Power laws for sequential oxygen aggregation in silicon

1. Premises and conventions

Interstitial oxygen atoms O are distributed at random in a silicon crystal held at a fixed temperature. They form clusters O₂, O₃, O₄ and O₅ by adding one atom at a time:

O + O ⇌ O₂
O₂ + O ⇌ O₃
O₃ + O → O₄
O₄ + O → O₅

The concentration of isolated oxygen atoms is c, and that of clusters with i atoms is xᵢ. The following premises define the model.

(a) O₄ is the electrically active species, the thermal donor. O₅ is inactive and neither grows nor dissociates.

(b) The rates follow the law of mass action. The number of dimers formed per volume and time is k₂c², so each event counted by k₂ consumes two atoms. The capture of a further atom by O₂, O₃ and O₄ has the rates k₃c x₂, k₄c x₃ and k₅c x₄.

(c) O₂ and O₃ lose one atom at the rates d₂x₂ and d₃x₃. Dissociation of O₄ is left out of the model.

(d) All kᵢ and dᵢ are positive and independent of c and of time.

(e) The annealing starts at t = 0 without clusters, and so few atoms enter clusters that c may be taken as constant. Section 6 gives a bound that checks this for the dimer-limited case.

The equilibrium constants are defined by K₂ = k₂/d₂ and K₃ = k₃/d₃. When the first reaction alone is balanced, k₂c² = d₂x₂ and hence x₂ = K₂c². When the second is balanced as well, k₃c x₂ = d₃x₃ and hence x₃ = K₃c x₂ = K₂K₃c³.

2. The precursors O₂ and O₃

Counting gains and losses gives

dx₂/dt = k₂c² − (d₂ + k₃c)x₂ + d₃x₃   (1)
dx₃/dt = k₃c x₂ − (d₃ + k₄c)x₃   (2)

With c constant these equations are linear. Their steady state, marked by a star, follows from setting both derivatives to zero. Equation (2) gives

x₃* = k₃c x₂*/(d₃ + k₄c)

The sum of (1) and (2) gives

k₂c² = d₂x₂* + k₄c x₃*

This states that every dimer formed either falls apart or ends as O₄. Inserting the first relation into the second and solving yields

x₂* = k₂c²(d₃ + k₄c)/Δ,   x₃* = k₂k₃c³/Δ   (3)

Δ = d₂d₃ + d₂k₄c + k₃k₄c²   (4)

The steady rate at which O₄ is produced is therefore

J = k₄c x₃* = k₂k₃k₄c⁴/Δ   (5)

It can be written as J = k₂c²φ with φ = k₃k₄c²/Δ. Since Δ exceeds k₃k₄c², φ lies between 0 and 1. It is the fraction of newly formed dimers that grow to O₄.

The approach to this steady state is described by the deviations u₂ = x₂* − x₂ and u₃ = x₃* − x₃. Subtracting (1) and (2) from their steady-state forms gives

du₂/dt = −(d₂ + k₃c)u₂ + d₃u₃
du₃/dt = k₃c u₂ − (d₃ + k₄c)u₃

with u₂(0) = x₂* and u₃(0) = x₃*. Solutions proportional to exp(−λt) require

λ² − (d₂ + d₃ + k₃c + k₄c)λ + Δ = 0

The discriminant of this quadratic is

(d₂ + k₃c − d₃ − k₄c)² + 4d₃k₃c

which is positive, so both roots are real. Their sum and their product Δ are positive, so both roots are positive and the deviations die out.

The deviations also stay non-negative. They start positive. If one of them reached zero while the other was still non-negative, its derivative at that moment would be the other one multiplied by d₃ or k₃c, which is not negative. Neither deviation can thus cross zero.

The accumulated deviations are w₂ = ∫u₂dt and w₃ = ∫u₃dt, taken from 0 to ∞. Integrating the two equations for u₂ and u₃ over all times gives

(d₂ + k₃c)w₂ − d₃w₃ = x₂*
−k₃c w₂ + (d₃ + k₄c)w₃ = x₃*

Multiplying the first line by k₃c, the second by d₂ + k₃c, and adding removes w₂. The factor left in front of w₃ is (d₂ + k₃c)(d₃ + k₄c) − d₃k₃c = Δ, so

w₃ = [k₃c x₂* + (d₂ + k₃c)x₃*]/Δ

From the steady state of (2), k₃c x₂* = (d₃ + k₄c)x₃*. Hence

w₃ = θx₃*,   θ = (d₂ + d₃ + k₃c + k₄c)/Δ   (6)

The time θ is the lag of the precursor chain. Over a long time t the chain delivers J(t − θ) clusters O₄ per volume instead of Jt.

3. The active species O₄

The balance for O₄ is

dx₄/dt = k₄c x₃ − k₅c x₄   (7)

The time constant of its loss is

τ = 1/(k₅c)   (8)

With x₃ = x₃* − u₃ the balance becomes

dx₄/dt + x₄/τ = J − k₄c u₃

Multiplying by exp(t/τ), integrating from 0 to t and using x₄(0) = 0 gives

x₄(t) = Jτ[1 − exp(−t/τ)] − k₄c ∫₀ᵗ exp[−(t − s)/τ] u₃(s) ds   (9)

The last term is bounded. Its integrand is non-negative and the exponential is at most 1, so the term lies between 0 and k₄c w₃ = Jθ. This proves

0 ≤ Jτ[1 − exp(−t/τ)] − x₄(t) ≤ Jθ   (10)

If θ ≪ τ, the correction is small compared with Jτ, and

x₄(t) ≈ Jτ[1 − exp(−t/τ)]   (11)

As t → ∞ the integral in (9) vanishes, because both u₃ and the exponential decay. The concentration then tends to

x_max = Jτ = J/(k₅c)   (12)

By (10) it never exceeds this value. The maximum is thus a plateau of the model, and τ is the rise time in which (11) reaches the fraction 1 − 1/e of it.

The initial rate needs a definition, because x₃ and therefore dx₄/dt vanish at t = 0. It is taken in the window θ ≪ t ≪ τ. There the inequality 1 − exp(−z) ≥ z − z²/2 for z ≥ 0, together with (10), gives

1 − t/(2τ) − θ/t ≤ x₄(t)/(Jt) ≤ 1   (13)

The upper bound uses 1 − exp(−z) ≤ z. Within the window the mean production rate x₄/t is J, up to the two small terms on the left. The initial rate is therefore J.

4. The exponent of the initial rate

The local exponent is n = d ln J/d ln c. From (5), ln J contains 4 ln c − ln Δ, so

n = 4 − (d₂k₄c + 2k₃k₄c²)/Δ

Writing 4 as 2 + 2Δ/Δ and using (4) turns this into

n = 2 + d₂(2d₃ + k₄c)/Δ   (14)

The added term is positive. It is less than 2, because 2Δ exceeds its numerator. Thus 2 < n < 4 for every choice of positive rate constants. Differentiating (14) gives

dn/dc = −d₂k₄(d₂d₃ + 4d₃k₃c + k₃k₄c²)/Δ²   (15)

The exponent falls steadily as c rises, from 4 for c → 0 to 2 for c → ∞. Since τ varies as 1/c, the exponent of x_max = Jτ is n − 1. Three limits of Δ give pure power laws.

Fast equilibrium of O₂ and O₃. Let k₄c ≪ d₃ and k₃k₄c² ≪ d₂d₃. Then Δ ≈ d₂d₃, and (3) reduces to x₂* = K₂c² and x₃* = K₂K₃c³. Equation (7) becomes, after the lag,

dx₄/dt = k₄K₂K₃c⁴ − k₅c x₄   (16)

The initial rate is k₄K₂K₃c⁴. The maximum is (k₄K₂K₃/k₅)c³, and the rise time is 1/(k₅c). These are the Kaiser–Frisch–Reiss power laws.

Equilibrium of O₂ alone. Let d₃ ≪ k₄c and k₃c ≪ d₂. Then Δ ≈ d₂k₄c and J ≈ k₃K₂c³. The maximum is (k₃K₂/k₅)c².

Dimer formation as the limiting step. Let d₂ ≪ k₃c and d₂d₃ ≪ k₃k₄c². Then Δ ≈ k₃k₄c², φ ≈ 1 and J ≈ k₂c². Equation (7) becomes, after the lag,

dx₄/dt = k₂c² − k₅c x₄   (17)

Its maximum is (k₂/k₅)c.

The results are collected here.

Limit | initial rate | maximum | rise time
O₂ and O₃ in equilibrium | k₄K₂K₃c⁴ | (k₄K₂K₃/k₅)c³ | 1/(k₅c)
O₂ in equilibrium | k₃K₂c³ | (k₃K₂/k₅)c² | 1/(k₅c)
dimer formation limiting | k₂c² | (k₂/k₅)c | 1/(k₅c)

The rise time is the same in all three lines because it comes from the loss of O₄ and not from its production. A change from the first line to the last lowers the exponents of the initial rate and of the maximum by two each. Each line also presupposes θ ≪ τ.

5. Scaling of the whole curve in the dimer-limited case

When dissociation is dropped altogether, d₂ = d₃ = 0, the quadratic law holds for the full time dependence and not just inside the window of (13). Let s = k₅ct and xᵢ = (k₂c/k₅)yᵢ. Each derivative dxᵢ/dt then equals k₂c² dyᵢ/ds, and division of (1), (2) and (7) by k₂c² gives

dy₂/ds = 1 − (k₃/k₅)y₂
dy₃/ds = (k₃/k₅)y₂ − (k₄/k₅)y₃
dy₄/ds = (k₄/k₅)y₃ − y₄

The concentration c has disappeared. Curves x₄(t) for different c therefore coincide when x₄/c is plotted against ct. At equal s the slope dx₄/dt is proportional to c², the concentration x₄ to c, and the time t to 1/c. This holds for any ratio of the capture constants, including cases in which θ is not small compared with τ.

6. Oxygen consumption and the dimer rate constant

Up to time t at most k₂c²t dimers have formed per volume. Every cluster present descends from one of them and holds at most five atoms. The fraction of oxygen held in clusters, relative to c, is therefore at most

5k₂ct = 5(k₂/k₅)(t/τ)   (18)

For times of a few τ, the assumption of constant c is thus consistent in the dimer-limited case if k₅ ≫ k₂. The condition θ ≪ τ adds a second requirement. Without dissociation, (6) gives θ = 1/(k₃c) + 1/(k₄c), so k₃ and k₄ must be large compared with k₅.

A hopping model supplies k₂. Each oxygen atom hops at the mean rate Γ. Each hop brings a fresh volume v within capture range, and the sites in it are occupied independently of earlier hops. For vc ≪ 1 the probability that a hop leads to a dimer is vc. There are Γc hops per volume and time, and each dimer is formed by one hop of one of its two atoms. The event rate is Γc · vc, so

k₂ = Γv,   Γ = ν exp[−E_m/(k_B T)]   (19)

No factor 1/2 appears, since the count runs over hops and not over ordered pairs.

7. Numerical illustration

A model crystal with the reaction scheme above is annealed at 648.15 K, which is 375 °C. Two oxygen concentrations are compared, 10¹⁸ cm⁻³ and 5 × 10¹⁷ cm⁻³. The kinetic parameters are assumed, so the results belong to the model:

- prefactor ν = 10¹⁵ s⁻¹, assumed for hopping and for dissociation
- assumed hopping barrier E_m = 2.5 eV
- assumed capture volume v = 0.1 nm³
- assumed dissociation barrier E_d = 2.6 eV, with d₂ = d₃ = ν exp[−E_d/(k_B T)]
- assumed ratios k₃/k₂ = k₄/k₂ = 10⁵ and k₅/k₂ = 10³

The large first ratio represents clusters that capture oxygen much faster than two single atoms find each other.

Equation (19) gives k₂ = 3.64 × 10⁻²⁷ cm³ s⁻¹. The dissociation rate is d₂ = d₃ = 6.07 × 10⁻⁶ s⁻¹. At the higher concentration the competing capture rate is k₃c = 3.64 × 10⁻⁴ s⁻¹. The ratio d₂/(k₃c) is 0.0167, which places the model in the dimer-limited regime.

Equations (5), (6), (8), (12) and (14) give the following values.

Quantity | c = 10¹⁸ cm⁻³ | c = 5 × 10¹⁷ cm⁻³
J in cm⁻³ s⁻¹ | 3.58 × 10⁹ | 8.79 × 10⁸
τ in hours | 76.3 | 153
θ/τ | 0.0200 | 0.0200
x_max in cm⁻³ | 9.83 × 10¹⁴ | 4.83 × 10¹⁴
n | 2.017 | 2.034

Halving the oxygen concentration divides the initial rate by 4.07, the maximum by 2.03, and doubles the rise time. The pure dimer-limited laws give the factors 4, 2 and 2. The mean exponent between the two concentrations is ln(J ratio)/ln 2 = 2.025, which lies between the two local values of n, as (15) requires.

The approximation (11) can be compared with the full solution of the linear equations (1), (2) and (7). For the higher concentration at t = τ, (11) gives x₄ = 6.22 × 10¹⁴ cm⁻³, while the matrix exponential of the full system gives 6.14 × 10¹⁴ cm⁻³. The difference respects the bound (10). At t = 3τ the full system holds 1.38 percent of c in clusters, within the bound of 1.50 percent from (18).

Using the quartic law with these parameters would be a serious error. The ratio of k₄K₂K₃c⁴ to J is Δ/(d₂d₃), which equals 3650 at the higher concentration.

The local exponent n of the initial rate, from (14), is plotted against the oxygen concentration c at 648.15 K, with all rate constants held at the values above. It falls from nearly 4 to nearly 2 and passes 3 at c = d₂/k₃ = 1.67 × 10¹⁶ cm⁻³. At the higher concentration of the example, marked by the vertical line, the curve has almost reached the quadratic limit.

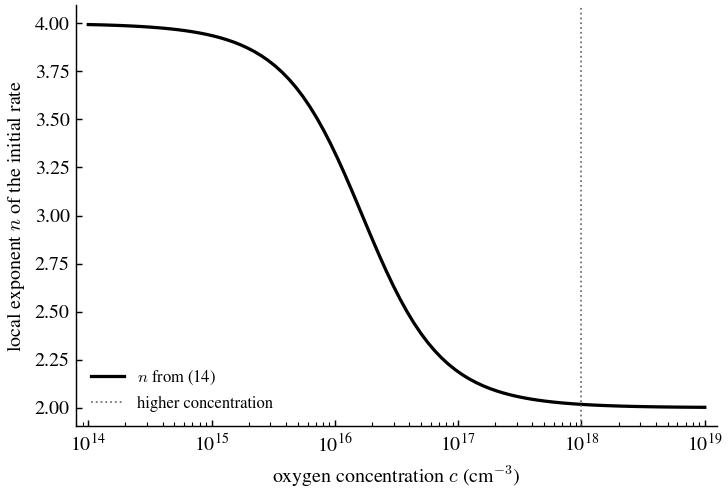

The regime persists over the temperature range from 350 to 400 °C. With d₂ = d₃ and k₃ = k₄, (14) depends on the single ratio ε = d₂/(k₃c):

n = 2 + ε(1 + 2ε)/(1 + ε + ε²)   (20)

By (15), n rises with ε, because ε varies as 1/c at fixed rate constants. Since E_d exceeds E_m, ε rises with temperature, and so does n. At the higher concentration it goes from 2.0158 to 2.0181 across the range, while the rise time falls from 460 to 14.5 hours. Throughout this range the initial donor formation rate of the model follows the square of the oxygen concentration closely, the maximum follows its first power, and the rise time its inverse.